# How the sparsity of the determinant Hamiltonian responds to a change of the model

## The question

Our reference system is the half-filled Hubbard model on a periodic $4\times4$ square lattice,

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+U\sum_i \hat n_{i\alpha}\hat n_{i\beta},$$

with $t\neq0$, $U>0$, spins $\sigma=\alpha,\beta$, and each nearest-neighbour bond counted once. We change one thing at a time: the orbital basis, the hopping range, the interaction range, the electron number or the lattice size. In which direction, and by how much, do the number of nonzeros per row and the filled fraction of $H$ respond?

## Conventions and the general bound

There are $n$ orthonormal spatial orbitals, with $N_\sigma$ occupied and $v_\sigma=n-N_\sigma$ empty for spin $\sigma$. We keep all determinants with the given $N_\alpha$ and $N_\beta$, without symmetry reduction, so the dimension is

$$D=\binom{n}{N_\alpha}\binom{n}{N_\beta}.$$

The **connectivity** $K$ is the number of nonzero off-diagonal elements in a row, averaged over all $D$ rows. The **filled fraction** is $f=K/D$.

Let $H$ contain one- and two-body terms that conserve $N_\alpha$ and $N_\beta$. By the Slater–Condon rules it connects determinants that differ in at most two spin orbitals. Choosing the orbitals to empty and to fill bounds the off-diagonal count of every row by

$$K_{\max}=\underbrace{N_\alpha v_\alpha+N_\beta v_\beta}_{\text{singles}}+\underbrace{\binom{N_\alpha}{2}\binom{v_\alpha}{2}+\binom{N_\beta}{2}\binom{v_\beta}{2}}_{\text{same-spin doubles}}+\underbrace{N_\alpha N_\beta v_\alpha v_\beta}_{\text{opposite-spin doubles}}.$$

From here on $N_\alpha=N_\beta=N$ and $v=n-N$, so $K_{\max}=O(N^2v^2)$. The reference system has $n$ = 16 and $N=v=8$. This gives 128 singles, 1568 same-spin doubles and 4096 opposite-spin doubles, or 5792 in all. With $D$ = 1.66 × 10⁸, the filled fraction is at most 3.50 × 10⁻⁵ in any orbital basis.

## The counting tool

An occupation string lists the filled orbitals of one spin. The fraction of strings with $m$ specified orbitals filled and $m$ other specified orbitals empty is $p_m=\binom{n-2m}{N-m}\big/\binom nN$. In particular,

$$p_1=\frac{Nv}{n(n-1)},\qquad p_2=\frac{N(N-1)\,v(v-1)}{n(n-1)(n-2)(n-3)}.$$

The $\alpha$ and $\beta$ strings vary independently, and different excitations of one determinant reach different determinants. To find $K$, we therefore list the excitations with nonzero amplitude and weight each by the fraction of rows in which it can act.

In the site basis the $U$ term is diagonal. With $z=4$ neighbours per site, each spin has $nz$ directed hops of amplitude $\pm t$, so

$$K_{\rm site}=2nz\,p_1=\frac{2zNv}{n-1}.$$

The reference value is 34.1.

## Change 1: go to the momentum basis

Take plane waves with unit lattice spacing, and add momenta modulo reciprocal lattice vectors. Then

$$H=\sum_{k\sigma}\varepsilon_k\hat n_{k\sigma}+\frac Un\sum_{k,k',q}c^\dagger_{k+q,\alpha}c_{k\alpha}\,c^\dagger_{k'-q,\beta}c_{k'\beta},\qquad \varepsilon_k=-2t(\cos k_x+\cos k_y).$$

**Reasoning.** The hopping becomes diagonal, so the singles disappear. The interaction now moves one electron of each spin, with opposite momentum transfers. The $\beta$ transfer must match one of $n-1$ nonzero values, so we expect one in 15 of the 4096 opposite-spin doubles to survive. That exceeds $K_{\rm site}$, and the connectivity should rise.

**Calculation.** The $q=0$ terms are diagonal. Each of the other $n^2(n-1)$ triples $(k,k',q)$ has amplitude $\pm U/n$ and acts in a fraction $p_1^2$ of the rows:

$$K_{\rm mom}=n^2(n-1)\,p_1^2=\frac{N^2v^2}{n-1},\qquad \frac{K_{\rm mom}}{K_{\rm site}}=\frac{Nv}{2z}.$$

The connectivity rises to 273, by a factor of 8, and $f$ rises by the same factor. The transformation is unitary, so the spectrum stays the same.

## Change 2: add second-neighbour hopping

Add a hopping $t'\neq0$ along the diagonals of the squares, with the same sign convention as $t$.

**Reasoning.** A translation-invariant one-body term is diagonal in momentum. It should add entries in the site basis, in proportion to the number of new bonds, and none in the momentum basis.

**Calculation.** The four displacements $(\pm1,\pm1)$ reach four distinct new sites, so $z$ goes from 4 to 8. Thus $K_{\rm site}$ doubles to 68.3, whatever the magnitude of $t'$. In the momentum basis $\varepsilon_k$ gains $-4t'\cos k_x\cos k_y$, and $K_{\rm mom}$ is unchanged.

## Change 3: add nearest-neighbour repulsion

Add $V\sum_{\langle ij\rangle}\hat n_i\hat n_j$, with $\hat n_i=\hat n_{i\alpha}+\hat n_{i\beta}$ and $0<V<U/4$.

**Reasoning.** This term is diagonal in the site basis, so $K_{\rm site}$ stays fixed. It acts between equal spins too, which opens same-spin doubles in the momentum basis. If one in 15 of them again survives, $K_{\rm mom}$ gains an estimated 105 entries.

**Calculation.** Define $V_q=2(\cos q_x+\cos q_y)V$. Singles remain absent because they would change the total momentum. The opposite-spin amplitude becomes $\pm(U+V_q)/n$, which is nonzero because $V_q\ge-4V$, so that count is unchanged.

A momentum-conserving same-spin double has the form

$$(k,\;k+q+q')\to(k+q,\;k+q'),\qquad\text{amplitude }\pm\frac{V_q-V_{q'}}{n},$$

where the two terms are direct and exchange. Its four orbitals are distinct when $q,q'\neq0$ and $q'\neq\pm q$. The last condition follows whenever $V_q\neq V_{q'}$.

Over the 15 nonzero $q$, the sum $\cos q_x+\cos q_y$ takes the values $1$, $0$, $-1$, $-2$ with multiplicities $4$, $6$, $4$, $1$. The number of ordered pairs $(q,q')$ with nonzero amplitude is therefore $M=(n-1)^2-(4^2+6^2+4^2+1^2)$ = 156. Each excitation is labelled four times, since either emptied orbital can be $k$ and either filled one can be $k+q$. Each spin thus has $nM/4$ excitations, and for both spins together

$$\Delta K_{\rm mom}=\frac{nMp_2}{2}.$$

The gain is 89.6 entries, or 32.8 %, which is below the estimate. The requirement of four distinct orbitals excludes the 15 pairs with $q'=q$ and 12 further pairs with $q'=-q$. Counting every momentum-conserving double would thus give 198 pairs and 114 entries, of which 24.1 have zero amplitude because $V_q=V_{q'}$.

## Change 4: remove one electron of each spin

**Reasoning.** The product $Nv$ goes from $n^2/4$ to $n^2/4-1$, a relative loss of order $1/n^2$. Each binomial in $D$ is multiplied by $n/(n+2)$, a relative loss of order $1/n$. The dimension shrinks faster than the connectivity, so $K$ should fall while $f$ rises.

**Calculation.** With $N=7$ and $v=9$, $K_{\rm site}$ falls by 1.56 % and $K_{\rm mom}$ by 3.10 %, while $D$ falls by 21.0 %. The filled fraction rises by 24.6 % in the site basis and by 22.6 % in the momentum basis.

## Change 5: enlarge the lattice to $6\times6$

**Reasoning.** At half filling $N=v=n/2$. For large $n$ the counts above, with Stirling's formula for $D$, become

$$K_{\rm site}\simeq2n,\qquad K_{\rm mom}\simeq\frac{n^3}{16},\qquad K_{\max}\simeq\frac{3}{2}\left(\frac{n}{2}\right)^4,\qquad D\simeq\frac{2^{2n+1}}{\pi n}.$$

The connectivity grows as a power of $n$ and the dimension grows exponentially. In any orbital basis the filled fraction at half filling thus falls exponentially:

$$f\le\frac{K_{\max}}{D}\simeq 3\pi\,n^5\,4^{-(n+3)}.$$

Going from 16 to 36 sites, these forms predict factors of 2.25 for $K_{\rm site}$, 11.4 for $K_{\rm mom}$ and 4.89 × 10¹¹ for $D$.

**Calculation.** The finite-$n$ formulas give factors of 2.17, 11.0 and 4.97 × 10¹¹. The filled fraction is multiplied by 4.36 × 10⁻¹² in the site basis and by 2.21 × 10⁻¹¹ in the momentum basis.

If the lattice grows at fixed $N$ instead, then for $n\gg N^2$ we have $D\simeq n^{2N}/(N!)^2$, $K_{\rm site}\to2zN$ and $K_{\rm mom}\simeq N^2n$. In this range the fall is a power law, $f_{\rm site}\propto n^{-2N}$ and $f_{\rm mom}\propto n^{1-2N}$. The $6\times6$ lattice with $N=8$ has $n<N^2$, so there we use the finite-$n$ formulas: relative to the reference system, the two fractions are multiplied by 2.71 × 10⁻⁷ and 9.50 × 10⁻⁷.

The filled fraction falls far faster with lattice size at half filling than at fixed $N$ = 8, and in both cases the momentum basis stays above the site basis. The plot shows the finite-$n$ formulas with $z$ = 4 and no $t'$ or $V$, continued smoothly in $n$ from the reference system at $n$ = 16. Both half-filled curves lie below the large-$n$ form of the bound $K_{\max}/D$ and, like it, are nearly straight on the logarithmic axis, as expected for an exponential fall.

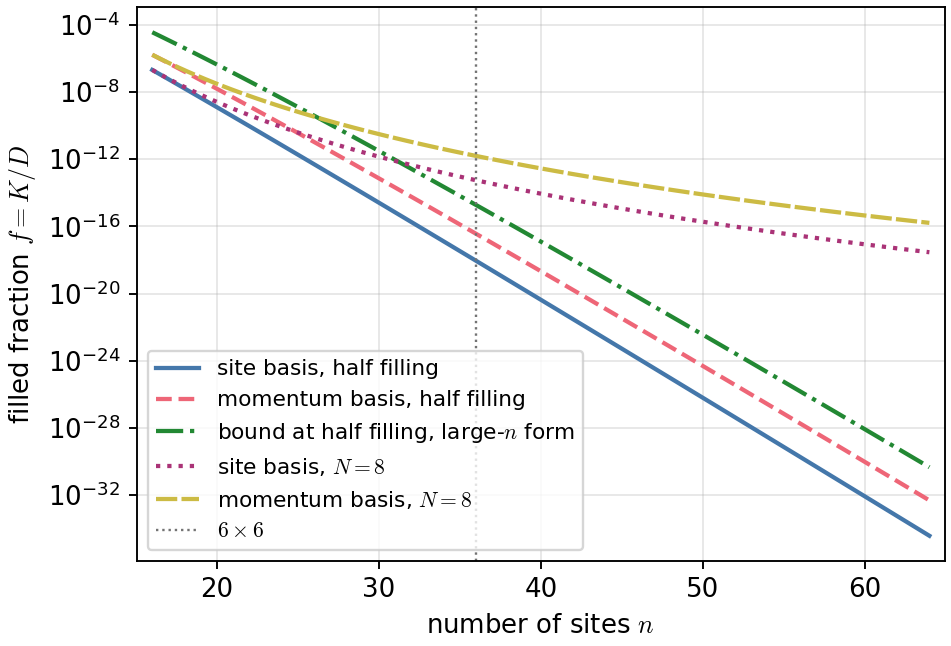

## The responses side by side

| Case | $D$ | $K_{\rm site}$ | $K_{\rm mom}$ | $f_{\rm site}$ | $f_{\rm mom}$ |
|---|---|---|---|---|---|
| Reference | 1.66 × 10⁸ | 34.1 | 273.1 | 2.06 × 10⁻⁷ | 1.65 × 10⁻⁶ |
| With $t'$ | 1.66 × 10⁸ | 68.3 | 273.1 | 4.12 × 10⁻⁷ | 1.65 × 10⁻⁶ |
| With $V$ | 1.66 × 10⁸ | 34.1 | 362.7 | 2.06 × 10⁻⁷ | 2.19 × 10⁻⁶ |
| $N=7$ | 1.31 × 10⁸ | 33.6 | 264.6 | 2.57 × 10⁻⁷ | 2.02 × 10⁻⁶ |
| $6\times6$, half filled | 8.24 × 10¹⁹ | 74.1 | 2999.3 | 8.99 × 10⁻¹⁹ | 3.64 × 10⁻¹⁷ |
| $6\times6$, $N=8$ | 9.16 × 10¹⁴ | 51.2 | 1433.6 | 5.59 × 10⁻¹⁴ | 1.57 × 10⁻¹² |

Changes 1 to 3 leave $D$ and $K_{\max}$ fixed and alter which of the allowed excitations have nonzero amplitude, so $f$ follows $K$. In changes 4 and 5, $D$ changes in the same direction as $K$ but more strongly, so $f$ and $K$ move in opposite directions.